Dear colleague,

When a proton and a hydrogen atom bind to form H₂⁺, the change in energy is the sum of a change in kinetic energy and a change in potential energy. I will derive both for you from the Finkelstein–Horowitz function, a sum of two 1s orbitals with a common adjustable exponent. The best choice of that exponent enforces the virial theorem, so that both changes can be read from the energy curve and its slope.

1. Premises

Take two point nuclei, each of charge Z > 0, held at rest a distance R apart, and one nonrelativistic electron that feels their Coulomb attraction. H₂⁺ is the case Z = 1. I use atomic units: charges are in units of the elementary charge, lengths in bohr (0.5292 Å) and energies in hartree (27.211 eV). With r₁ and r₂ the distances of the electron from the two nuclei, the Hamiltonian is

  H = −½∇² − Z/r₁ − Z/r₂ + Z²/R.   (1)

I write T for the expectation value of the first term, V for that of the other three, and E = T + V. Thus V includes the repulsion of the nuclei, T belongs to the electron, and E contains no vibrational or rotational energy. The electronic energy is E_el = E − Z²/R.

The trial function is

  ψ = (χ₁ + χ₂)/√[2(1 + S)],   χᵢ = √(ζ³/π) exp(−ζrᵢ),   (2)

where ζ > 0 is the exponent and S = ⟨χ₁|χ₂⟩ is the overlap. Each χᵢ is normalised, so χ₁ + χ₂ has squared norm 2 + 2S and ψ is normalised too. By the variation principle, E(ζ, R) is an upper bound to the lowest eigenvalue of (1) for every ζ. At each R I therefore choose the ζ that makes E least, and I take as a premise that this exponent is a differentiable function of R. I call the resulting E(R) the optimised curve.

A Δ will denote the value in the molecule minus the value for a ground-state one-electron atom and a bare nucleus infinitely far apart.

2. Scaling out the exponent

Measure the electron's position r from the midpoint of the nuclei and introduce the scaled position ρ = ζr. In the scaled coordinates the electron lies at distances ρᵢ = ζrᵢ from the nuclei, and the nuclei are separated by

  w = ζR.

The orbitals become χᵢ = √(ζ³) fᵢ with fᵢ = exp(−ρᵢ)/√π, and the volume element becomes d³r = d³ρ/ζ³. The factors ζ³ cancel in every expectation value. Hence S = ⟨f₁|f₂⟩ is a function of w, and the scaled function Φ = (f₁ + f₂)/√[2(1 + S)] depends on ζ and R through their product w. From here on, brackets containing f or Φ are integrals over ρ, and ∇ inside them acts on ρ.

Each derivative with respect to r is ζ times the derivative with respect to ρ, so the kinetic operator yields a factor ζ². Each inverse distance yields one factor ζ, since 1/rᵢ = ζ/ρᵢ and 1/R = ζ/w. Define

  t(w) = ⟨Φ|−½∇²|Φ⟩,
  v(w) = −⟨Φ|1/ρ₁ + 1/ρ₂|Φ⟩,
  u(w) = Z v(w) + Z²/w.

Then

  T = ζ² t(w),   V = ζ u(w),   (3)

  E_el = ζ² t(w) + Zζ v(w),   E = ζ² t(w) + ζ u(w).   (4)

An integration by parts turns t into half the integral of |∇Φ|², so t is positive.

3. The integrals

With a single centre, the angular integration gives 4π, and

  ⟨f₁|f₁⟩ = 4 ∫ ρ² exp(−2ρ) dρ = 1,
  ⟨f₁|1/ρ₁|f₁⟩ = 4 ∫ ρ exp(−2ρ) dρ = 1,

where the radius ρ runs from 0 to ∞. The radial Laplacian d²/dρ² + (2/ρ) d/dρ applied to exp(−ρ) gives (1 − 2/ρ) exp(−ρ), so that

  −½∇² f₁ = (1/ρ₁ − ½) f₁.   (5)

Multiplying by f₁ and integrating gives ⟨f₁|−½∇²|f₁⟩ = 1 − ½ = ½. An isolated atom with exponent ζ therefore has

  T = ζ²/2,   V = −Zζ,   E = (ζ − Z)²/2 − Z²/2.   (6)

The minimum lies at ζ = Z, where the orbital is the hydrogenic 1s ground state. The reference values for all the differences Δ are thus

  T∞ = Z²/2,   V∞ = −Z²,   E∞ = −Z²/2.   (7)

Three integrals involve both centres: the overlap S, the attraction j = ⟨f₁|1/ρ₂|f₁⟩ of one orbital's charge to the other nucleus, and the attraction k = ⟨f₁|1/ρ₁|f₂⟩ of the overlap charge to one nucleus. For S and k use the spheroidal coordinates

  λ = (ρ₁ + ρ₂)/w,   μ = (ρ₁ − ρ₂)/w,

with λ from 1 to ∞, μ from −1 to 1, and the azimuth φ about the axis from 0 to 2π. The volume element is (w³/8)(λ² − μ²) dλ dμ dφ, and the product of the orbitals is f₁f₂ = exp(−wλ)/π. Let Iₙ be the integral of λⁿ exp(−wλ) over λ from 1 to ∞. Direct integration gives I₀, and each application of −d/dw raises n by one:

  I₀ = exp(−w)/w,
  I₁ = exp(−w)(1 + w)/w²,
  I₂ = exp(−w)(2 + 2w + w²)/w³.

In the overlap, the integral over φ gives 2π and the integral of λ² − μ² over μ gives 2λ² − 2/3. Therefore

  S = (w³/2)(I₂ − I₀/3) = exp(−w)(1 + w + w²/3).   (8)

In k, the factor 1/ρ₁ = 2/[w(λ + μ)] cancels against λ² − μ² and leaves λ − μ, whose integral over μ is 2λ. Therefore

  k = w² I₁ = exp(−w)(1 + w).   (9)

For j, divide the spherical density f₁² into shells of radius ρ, each carrying the charge 4ρ² exp(−2ρ) dρ. By the shell theorem, the average of 1/ρ₂ over a shell is 1/w if ρ < w and 1/ρ if ρ > w. The inner shells contribute [1 − exp(−2w)(1 + 2w + 2w²)]/w and the outer shells contribute exp(−2w)(1 + 2w). Their sum is

  j = 1/w − exp(−2w)(1 + 1/w).   (10)

4. The functions t and v

Reflection in the midplane exchanges f₁ and f₂ and leaves both the kinetic operator and 1/ρ₁ + 1/ρ₂ unchanged. For either operator, the expectation value in Φ is therefore the diagonal element plus the off-diagonal element, divided by 1 + S.

The diagonal kinetic element is ½. Multiplying (5) by f₂ and integrating gives the off-diagonal element k − S/2. With (8) and (9),

  t = (½ + k − S/2)/(1 + S)
    = [1 + exp(−w)(1 + w − w²/3)]/[2(1 + S)].   (11)

The diagonal element of 1/ρ₁ + 1/ρ₂ is 1 + j. Its off-diagonal element is 2k, because the overlap charge is attracted equally to the two nuclei. Hence

  v = −(1 + j + 2k)/(1 + S).   (12)

Equations (4) and (8) to (12) give the energy for any ζ and R.

You will need the two ends of the range of w. As w → 0, each of S, j and k tends to 1, so t → ½ and v → −2. For large w, apart from terms that decay exponentially, S and k vanish and j = 1/w, so t = ½ and v = −1 − 1/w.

5. The exponent frozen at its atomic value

First hold ζ = Z at every distance, so that w = ZR. Subtracting ½ from (11) leaves (k − S)/(1 + S), and k − S = −(w²/3) exp(−w). Thus

  ΔT = Z²(t − ½) = −Z² w² exp(−w)/[3(1 + S)].   (13)

This is negative at every finite, nonzero distance: spreading the electron over two orbitals of unchanged exponent lowers its kinetic energy.

The change in potential energy is ΔV = Z²(v + 1 + Z/w). For Z ≥ 1 the bracket is at least v + 1 + 1/w. Bring this over the denominator 1 + S. The numerator is (1/w − j) + (S + S/w − 2k), and inserting (8) to (10) gives

  v + 1 + 1/w = [exp(−2w)(1 + 1/w) + exp(−w)(w³ − 2w² + 3)/(3w)]/(1 + S).   (14)

The cubic w³ − 2w² + 3 has the derivative w(3w − 4), so its least value for positive w lies at w = 4/3 and equals 49/27. Every term in (14) is therefore positive. With the frozen exponent and Z ≥ 1, the potential energy rises at every distance, and whatever binding this function gives comes from the fall in kinetic energy.

6. Optimising the exponent enforces the virial theorem

Now let ζ vary at fixed R. By the limits in section 4, E_el behaves as −2Zζ for small ζ and as ζ²/2 for large ζ. It starts from zero, becomes negative and finally grows without bound. Being smooth, it has its least value at a finite positive ζ, where ∂E/∂ζ = 0.

Let a prime denote d/dw. In (4), ζ enters both explicitly and through w, and ζ ∂w/∂ζ = w. At fixed R, therefore,

  ζ ∂E/∂ζ = 2ζ² t + ζu + w(ζ² t′ + ζu′).   (15)

The distance R enters through w, with R ∂w/∂R = w. At fixed ζ, with each orbital moving along with its nucleus,

  R ∂E/∂R = w(ζ² t′ + ζu′).   (16)

The first two terms on the right of (15) are 2T and V by (3), and the remainder is (16). For any ζ and R, optimised or not, we have the identity

  ζ ∂E/∂ζ = 2T + V + R ∂E/∂R.   (17)

On the optimised curve the left side vanishes. The slope of that curve is, by the chain rule,

  dE/dR = ∂E/∂R + (∂E/∂ζ)(dζ/dR) = ∂E/∂R,

where the last step uses ∂E/∂ζ = 0 again. Equation (17) becomes

  2T + V + R dE/dR = 0.   (18)

This is the virial theorem for a diatomic molecule with fixed nuclei. Combining it with E = T + V separates the two energies:

  T = −E − R dE/dR,   V = 2E + R dE/dR.   (19)

The reference values (7) obey T∞ = −E∞ and V∞ = 2E∞. Subtracting them gives

  ΔT = −ΔE − R dE/dR,   ΔV = 2ΔE + R dE/dR.   (20)

Given the optimised curve, you can thus obtain both changes at any distance from its height and its slope there.

The steps from (15) to (20) used the scaling form (4) and made no use of the expressions for t and u. They hold for any normalised trial function in which the electron coordinates and the nuclear separation are scaled by a common factor, provided T and V are finite and differentiable and the energy is stationary in that factor. For a curve computed with a fixed exponent, (17) gives the amount by which the theorem is violated: the left side of (18) then equals ζ ∂E/∂ζ.

7. The best exponent for general Z

Set (15) equal to zero and divide by ζ. The nuclear repulsion drops out, because u + wu′ is the derivative of wu = Zwv + Z². What remains is

  ζ(2t + wt′) + Z(v + wv′) = 0.

At given w this equation is linear in ζ, so the optimised curve follows in parametric form:

  ζ = Z g(w),   R = w/[Z g(w)],   g(w) = −(v + wv′)/(2t + wt′).   (21)

You choose w, compute ζ and R from (21), and obtain E from (4). The derivatives required follow from (8) to (10),

  S′ = −(w/3)(1 + w) exp(−w),
  k′ = −w exp(−w),
  j′ = −1/w² + exp(−2w)(2 + 2/w + 1/w²),

and from differentiating the products t(1 + S) and v(1 + S) given by (11) and (12):

  t′ = (k′ − S′/2 − tS′)/(1 + S),
  v′ = −(j′ + 2k′ + vS′)/(1 + S).   (22)

To see that the denominator of g cannot vanish, put Q = exp(w) + 1 + w + w²/3. Then (13) gives t = ½ − w²/(3Q), and

  2t + wt′ = (3Q − 4w²)/(3Q) + w³Q′/(3Q²).

The second term is positive. Since exp(w) exceeds 1 + w + w²/2 + w³/6, the numerator of the first term exceeds 6 + (w/2)(w² − 3w + 12), which is positive because the quadratic has no real zero.

As w → 0, both wt′ and wv′ vanish, so g → 2 and R → 0. The exponent tends to 2Z and E_el tends to −2Z², the ground-state energy of an electron bound to a single nucleus of charge 2Z. As w → ∞, v + wv′ → −1 and 2t + wt′ → 1, so g → 1 and R → ∞. The exponent tends to Z and E tends to E∞. The optimised function thus reaches the ground state of the united atom at one end and that of the separated atom at the other.

By (4) and (21), E_el = Z²(g²t + gv) and ZR = w/g, where g, t and v do not contain Z. Hence E_el/Z² is the same function of ZR for every Z. The nuclear repulsion, however, is Z³/(ZR). At a given value of ZR it grows with one more power of Z than the electronic energy does, so the existence of a well has to be decided for each Z.

8. The equilibrium distance

The lowest point of the optimised curve is the minimum of E over both ζ and R. The pairs (ζ, R) and (ζ, w) correspond one to one, so I may instead minimise first over ζ at fixed w, and then over w. Changing ζ at fixed w shrinks or expands the whole molecule, orbitals and bond length together. Completing the square in (4) gives

  E = t[ζ + u/(2t)]² − u²/(4t).

Where u ≥ 0, (4) makes E positive, and such a w cannot give binding. Where u < 0, the minimum over ζ is

  ζ = −u/(2t),   E*(w) = −u²/(4t).   (23)

The condition E* < E∞ is −u > Z√(2t). Inserting u = Zv + Z²/w, we find that the optimised curve dips below the separated limit precisely when, for some w,

  Z < w[−v − √(2t)].   (24)

When (24) is met the curve has a lowest point, since it rises without bound as R → 0 and returns to E∞ as R → ∞. The derivative of E* is −u(2tu′ − ut′)/(4t²), so this point lies at a root wₑ of

  2tu′ − ut′ = 0,   with u′ = Zv′ − Z²/w².   (25)

Equation (23) then gives the exponent ζₑ and the energy Eₑ. The equilibrium distance is Rₑ = wₑ/ζₑ, and the depth of the well is Dₑ = E∞ − Eₑ.

This solution lies on the curve (21). Indeed, (23) makes 2ζ²t + ζu vanish, and it turns the remaining term of (15) into wζ(2tu′ − ut′)/(2t), which vanishes by (25). Both partial derivatives, (15) and (16), are therefore zero.

With dE/dR = 0 and ΔE = −Dₑ, equations (19) and (20) reduce to

  T = −Eₑ,   V = 2Eₑ,   ΔT = +Dₑ,   ΔV = −2Dₑ.   (26)

At equilibrium the kinetic energy has risen by the depth of the well, and the potential energy has fallen by twice that depth. For Z ≥ 1, both signs are opposite to those found with the frozen exponent.

The rise in kinetic energy requires a contraction of the orbitals. From (3), (7) and (26),

  ζₑ² = (Z² + 2Dₑ)/[2t(wₑ)].

The numerator exceeds Z², and the denominator is less than 1 by (13). Hence ζₑ > Z whenever the molecule is bound.

For Z = 1 the optimised curve also retains a region of lowered kinetic energy. The first of equations (20) can be written ΔT = −d(RΔE)/dR. At large w the term −1/w in v cancels the nuclear repulsion 1/w in u, and t − ½, u + 1 and g − 1 all decay exponentially, so RΔE → 0. Integrating over R from Rₑ to ∞ then gives

  ∫ ΔT dR = −RₑDₑ.   (27)

The integral is negative, although its integrand is positive at Rₑ. As you bring the nuclei together from infinity, the kinetic energy must therefore lie below its atomic value over part of the way, before it ends above that value at equilibrium.

9. Numerical illustration: H₂⁺ at equilibrium

Put Z = 1. Solving (25) numerically between w = 2 and w = 3 gives a minimum of E* at wₑ = 2.480. There (8) to (12) give

  S = 0.4631,   j = 0.3934,   k = 0.2914,
  t = 0.3827,   v = -1.3507,   u = -0.9475.

The right side of (24) is 1.18, which exceeds 1, so the ion is bound. From (23),

  ζₑ = 1.238,
  Rₑ = 2.003 bohr = 1.06 Å,
  Eₑ = -0.5865 hartree,
  Dₑ = 0.0865 hartree = 2.35 eV.

These are the values of the trial function (2). Since Eₑ is an upper bound to the lowest eigenvalue at Rₑ and E∞ is the ground-state energy of the atom, this Dₑ is a lower bound to the depth of the well of the Hamiltonian (1).

Equation (3) gives T = 0.5865 hartree and V = -1.1730 hartree, against ½ and −1 for the separated atom. The changes on bonding are ΔT = +2.35 eV and ΔV = −4.71 eV, as (26) requires.

With the exponent frozen at 1, the minimum lies instead at the root of t′ + u′ = 0, which is R = 2.49 bohr, and its depth is 1.76 eV. There ΔT = −3.19 eV and ΔV = +1.43 eV. The slope in R is zero at that point, yet 2T + V = −0.182 hartree. By (17) this number is ∂E/∂ζ, and its negative sign shows that increasing the exponent lowers the energy further.

At what distances does optimising the exponent reverse the two signs? The plot shows ΔT, ΔV and ΔE against R on the optimised curve (21) for Z = 1, together with ΔT and ΔV for the exponent frozen at 1. Far apart, the kinetic energy is lowered and the potential energy raised in both cases, but as the nuclei approach, the optimised ΔV turns negative at R = 3.6 bohr and the optimised ΔT turns positive at R = 2.7 bohr, while the frozen values keep their signs throughout.

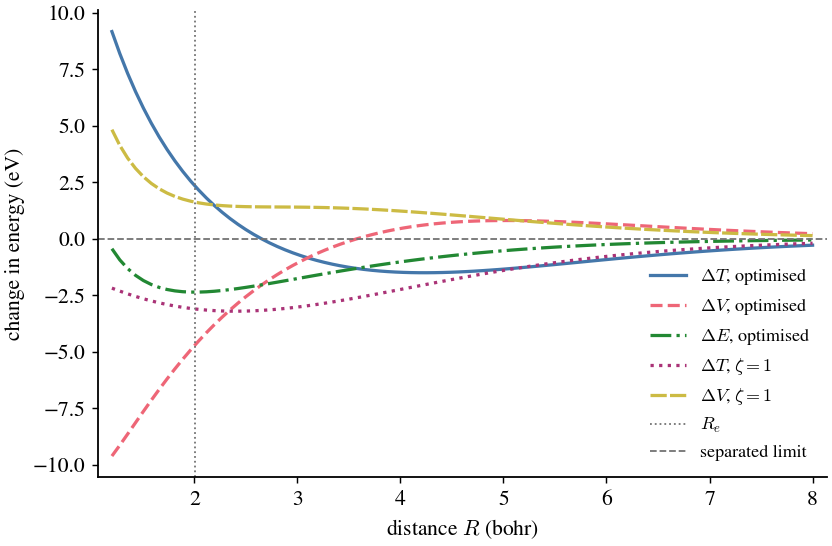

To see where the reversal of signs arises, divide the formation of the optimised molecule into two steps. In the approach, the nuclei are brought from infinity to Rₑ at fixed exponent. In the contraction, the exponent is raised from 1 to ζₑ at fixed distance. Route A takes the approach first and passes through the state with ζ = 1 and w = Rₑ, whose energies follow from (3). Route B takes the contraction first and passes through a free atom with exponent ζₑ, whose energies follow from (6). The table gives the change δ in each step, in eV, with every entry rounded separately.

  Step                             δT      δV      δE
  A1  approach at ζ = 1           -3.10   +1.63   -1.47
  A2  contraction at Rₑ           +5.45   -6.34   -0.89
  B1  contraction of the atom     +7.25   -6.48   +0.77
  B2  approach at ζ = ζₑ          -4.89   +1.77   -3.12
  Total, either route             +2.35   -4.71   -2.35

On both routes the approach lowers the kinetic energy and raises the potential energy, in accordance with (13) and (14), and the kinetic term is the larger in magnitude. On both routes the contraction raises the kinetic energy and lowers the potential energy, each by more than the approach moved it the other way.

The same contraction costs energy in the free atom and releases energy in the molecule. Comparing rows A2 and B1, you can see that the two falls in potential energy differ by 0.14 eV, while the rise in kinetic energy is smaller in the molecule by 1.80 eV. It is this smaller kinetic cost that makes the contraction favourable in H₂⁺. At the exponent where the energy is least, the kinetic energy stands 2.35 eV above that of the separated atom and the potential energy 4.71 eV below it, which leaves the binding energy of 2.35 eV.

With best regards